Ham relaxation time for capture by precipitates of fixed size

A supersaturated metal dissolved in a crystal diffuses to precipitates and is captured there. The aim is the law for its mean dissolved concentration,

C(t) = Ceq + (C₀ − Ceq) exp(−t/τ), with τ = 1/(4πD n r₀).

Conventions and premises

• C is the number of dissolved metal atoms per volume, C₀ its uniform starting value and Ceq < C₀ the value held at every precipitate surface.
• D is the diffusion coefficient of the metal, constant in space and time.
• n is the number of precipitates per volume. Each is a sphere of fixed radius r₀.
• The precipitates are dilute: r₀ is small compared with the cell radius R defined by (4π/3)R³n = 1.
• Wafer surfaces capture nothing.

At each "Predict" line, cover the text below it and commit to an answer before reading on.

PROBLEM 1. One sphere, steady flow

A single sphere of radius r₀ sits in an unbounded crystal. The concentration is Ceq at its surface and C far away. Find the steady number I of atoms captured per unit time, counted positive inward.

Predict: if r₀ doubles, the surface area becomes four times as large. Does I also become four times as large?

Solution

In a steady state with spherical symmetry, the diffusion equation reads

d/dr (r² dC/dr) = 0.

Hence r² dC/dr is a constant, and C(r) = A + B/r. The far condition gives A = C. The surface condition gives C + B/r₀ = Ceq, so B = −(C − Ceq) r₀. The profile is

C(r) = C − (C − Ceq) r₀/r.

Fick's law gives an inward flux density D dC/dr = D (C − Ceq) r₀/r². Multiplying by the area 4πr² gives

I = 4πD r₀ (C − Ceq).

The radius r has cancelled, as conservation of atoms in a steady flow requires.

The answer to the prediction is no: I doubles. The area grows as r₀², but the gradient at the surface, (C − Ceq)/r₀, falls as 1/r₀. The product grows as r₀.

PROBLEM 2. Many spheres, one rate equation

Now n such spheres per volume drain the same crystal. Make two provisional assumptions:

(a) the far concentration of Problem 1 may be replaced by the mean dissolved concentration C(t);
(b) the steady rate I applies at every instant.

Find C(t), and the time t* at which C has fallen to a target Ct, where Ceq < Ct < C₀.

Predict: each sphere captures at a rate proportional to C − Ceq. What shape must the decay have?

Solution

With the precipitate volume neglected in the dilute limit, a unit volume of crystal loses nI atoms per unit time:

dC/dt = −4πD n r₀ (C − Ceq).

The excess C − Ceq decreases at a rate proportional to itself, so the decay is exponential. Separating variables,

∫ dC/(C − Ceq) = −4πD n r₀ ∫ dt,

and integrating from C₀ at t = 0 gives

C(t) = Ceq + (C₀ − Ceq) exp(−t/τ), τ = 1/(4πD n r₀).

Setting C(t*) = Ct and taking the logarithm gives

t* = τ ln[(C₀ − Ceq)/(Ct − Ceq)].

A check of units: D n r₀ has units (length²/time)(1/length³)(length) = 1/time, so τ is a time.

The result still rests on (a) and (b). The next two problems replace them by a solution of the time-dependent diffusion equation.

PROBLEM 3. The slowest decay in a cell

Give each precipitate its own spherical cell of radius R, with (4π/3)R³n = 1. No atoms cross the outer boundary, because neighbouring cells are taken to be equivalent. Find the slowest decay rate of the excess concentration, and its form for small ε = r₀/R.

Predict: should the slowest rate of this cell approach 1/τ as ε → 0, or approach it times some numerical factor?

Solution

Step 1: simplify the equation. Write C(r,t) − Ceq = u(r,t)/r. The spherical diffusion equation becomes

∂u/∂t = D ∂²u/∂r².

The surface condition is u(r₀,t) = 0. A decaying mode that satisfies it is

u = sin[k(r − r₀)] exp(−Dk²t).

No growing or constant mode exists. To see this, let v(r) = u/r be the spatial part of a mode. Multiplying its equation by r²v and integrating over the cell gives

decay rate = D ∫ r² (dv/dr)² dr / ∫ r² v² dr.

This is positive, since a nonzero v that vanishes at r₀ cannot be constant.

Step 2: apply the outer condition. Zero flux at R means d(u/r)/dr = 0 there, or R du/dr = u. This gives

tan[k(R − r₀)] = kR.

With x = kR, all positive roots satisfy

(1 − ε)x = arctan x + mπ, m = 0, 1, 2, …

Negative m gives no root. The function (1 − ε)x − arctan x is convex for x > 0 and starts at zero, and it stays above −π/2.

Step 3: find the slowest mode. For m = 0 the condition can be solved for ε:

ε = 1 − arctan(x)/x.

The right side rises from zero to one while x runs from zero to infinity, so each ε between 0 and 1 has one root x. The convex function of Step 2 is negative below this root and positive above it. The roots with m ≥ 1 therefore lie higher, and the m = 0 mode is the slowest.

Predict: what is the leading power of x in 1 − arctan(x)/x?

Step 4: expand. Since arctan x = x − x³/3 + x⁵/5 − …, the leading power is x²:

ε = x²/3 − x⁴/5 + …

Try x² = 3ε (1 + cε). At order ε² this requires c − 9/5 = 0, so

x² = 3ε (1 + 9ε/5 + …).

The slowest decay rate is

Dk² = Dx²/R² = D r₀ (3/R³)(1 + 9ε/5 + …).

Because 3/R³ = 4πn, this is

Dk² = 4πD n r₀ (1 + 9ε/5 + …).

The answer to the first prediction is that the factor is 1: the slowest rate approaches 1/τ. The first correction is positive, so at small ε the cell relaxes slightly faster than the dilute formula says.

PROBLEM 4. How much of the metal follows the slowest mode?

A correct slowest rate does not suffice for a single exponential. The start is uniform, C = C₀, and this start contains all modes. Find the fraction p of the initial mean excess that belongs to the slowest mode.

Predict: as ε → 0, does p approach 1, or a smaller number?

Solution

Measure lengths in units of R, so the cell extends from ε to 1. The spatial modes are φ = sin[x(r − ε)]/r. By the Sturm–Liouville theorem they form a complete set, orthogonal with weight r².

Expanding the uniform start in these modes and averaging over the cell gives, for each mode, the fraction

p = (∫ r²φ dr)² / (∫ r²φ² dr · ∫ r² dr).

None of these fractions is negative, and together they add to 1.

First integral. Integration by parts gives

∫ r sin[x(r − ε)] dr = ε/x − cos[x(1 − ε)]/x + sin[x(1 − ε)]/x².

The outer condition tan[x(1 − ε)] = x makes the last two terms cancel. What remains is ε/x.

Second integral. With sin[2x(1 − ε)] = 2x/(1 + x²), which follows from the same condition,

∫ sin²[x(r − ε)] dr = ½ [x²/(1 + x²) − ε].

Third integral. ∫ r² dr = (1 − ε³)/3.

Together,

p = 6ε² / { x² (1 − ε³) [x²/(1 + x²) − ε] }.

Now insert ε = x²/3 − x⁴/5 + … for the slowest mode. The numerator becomes

6ε² = (2x⁴/3)(1 − 6x²/5 + …),

and the denominator becomes

x² (2x²/3 − 4x⁴/5 + …) = (2x⁴/3)(1 − 6x²/5 + …).

The omitted terms in the brackets are of order x⁴, so p = 1 + O(x⁴). Since x² is of order ε, the faster modes carry a share of order ε².

The answer to the prediction is that p approaches 1. Their time constants are also bounded: for m ≥ 1, Step 2 of Problem 3 gives x > π, so each faster mode decays with a time constant below R²/(π²D).

Both parts now fit together. As ε → 0 at fixed t/τ, the slowest rate tends to 1/τ and its share tends to 1. The mean concentration in the cell therefore follows

C(t) = Ceq + (C₀ − Ceq) exp(−t/τ), τ = 1/(4πD n r₀).

The provisional assumptions of Problem 2 have given the dilute limit of the cell solution.

PROBLEM 5. Few large precipitates or many small ones?

A crystal contains a fixed volume fraction f of precipitates, all of radius r₀. Express τ through f and r₀.

Predict: the same precipitate volume is divided into spheres of half the radius. By what factor does τ change?

Solution

The volume fraction is f = (4π/3) n r₀³. Hence

n r₀ = 3f/(4πr₀²),

and substitution into τ gives

τ = r₀²/(3Df).

Halving the radius at fixed f reduces τ to one quarter. The count explains it: there are eight times as many spheres, each captures half as fast, and the total capture rate is four times as large.

The comparison matters because n and r₀ do not vary independently here. At fixed n, a smaller radius lengthens τ. At fixed f, a smaller radius shortens it.

PROBLEM 6. Cobalt and small oxygen precipitates in nitrogen-doped silicon

Consider a model of a nitrogen-doped Si crystal held at constant temperature. Nitrogen enters the model through the precipitate population, which is given:

n = 10¹⁰ cm⁻³, r₀ = 20 nm.

The crystal starts with a dissolved Co concentration C₀ = 10¹³ cm⁻³. The target is Ct = 2 × 10¹¹ cm⁻³. The following values are assumed for the model:

D = 10⁻⁶ cm²/s for dissolved Co,
Ceq = 10¹¹ cm⁻³ at every precipitate surface,
Ω = 0.04 nm³ of added precipitate volume per captured Co atom.

Find τ and the time to reach the target. Then test the dilute and fixed-size premises, and compare with a coarser population of radius 60 nm and equal total oxide volume.

Predict: will the time to reach the target be shorter or longer than τ?

Solution

Step 1: relaxation time. The dilute formula gives

τ = 1/(4πD n r₀) = 3.98 s.

Step 2: time to target. The excess over Ceq must fall by the factor

(C₀ − Ceq)/(Ct − Ceq) = 99.

This is larger than e, the factor achieved in one τ, so the required time is longer than τ:

t* = τ ln[(C₀ − Ceq)/(Ct − Ceq)] = 18.3 s.

Step 3: test diluteness. The cell radius is

R = [3/(4πn)]^(1/3) = 2.88 µm,

so ε = r₀/R = 0.00695. Solving ε = 1 − arctan(x)/x for x and using R²/(Dx²) gives a cell relaxation time of 3.93 s. It is shorter than the dilute value, as the positive correction in Problem 3 requires.

The faster modes carry a fraction 3.0 × 10⁻⁵ of the initial mean excess. Their time constants lie below R²/(π²D) = 8.40 ms, which is less than one hundredth of τ. Within this model the single exponential is thus supported in both its rate and its amplitude.

Predict: does the captured Co noticeably enlarge a precipitate?

Step 4: test the fixed size. If all the excess Co is captured, each precipitate receives

(C₀ − Ceq)/n = 990 atoms.

Let their volume be added as a uniform shell. The final radius r₁ follows from

(4π/3)(r₁³ − r₀³) = (C₀ − Ceq)Ω/n.

The radius increases by 0.039 %. Because the capture coefficient 4πD n r₀ is proportional to the radius, it increases by the same percentage. This is below one tenth of a percent, so the fixed-size premise is consistent with the assumed Ω.

Step 5: compare the populations. The given precipitates occupy the volume fraction f = (4π/3) n r₀³ = 3.35 × 10⁻⁷. Keeping f and raising the radius to 60 nm leaves a density of 3.70 × 10⁸ cm⁻³. The two cases are:

Small precipitates: r₀ = 20 nm, τ = 3.98 s, t* = 18.3 s.
Coarse precipitates: r₀ = 60 nm, τ = 35.8 s, t* = 165 s.

Both times grow by the factor 9, the square of the radius ratio, as τ = r₀²/(3Df) demands.

How long does each population take to bring the dissolved Co down to the target? The plot shows C(t) from the dilute formula for both radii, with f = 3.35 × 10⁻⁷, D = 10⁻⁶ cm²/s, C₀ = 10¹³ cm⁻³ and Ceq = 10¹¹ cm⁻³ held fixed. The curve for the small precipitates crosses the target line at 18.3 s and the curve for the coarse ones only at 165 s, while both level off towards the same Ceq.

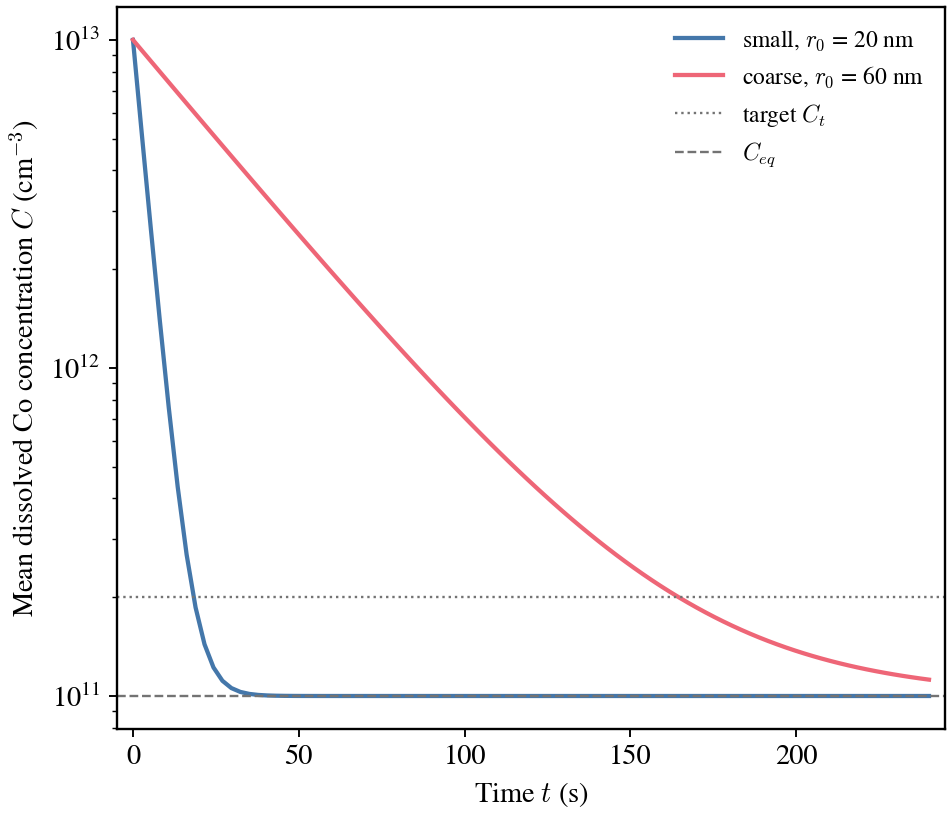

For this model crystal, dividing the same oxide volume into a high density of small precipitates shortens the gettering time. The times are results of the assumed D and Ceq. The ratio between the two populations depends on neither, provided both populations share the same values, because D and the logarithm cancel in it.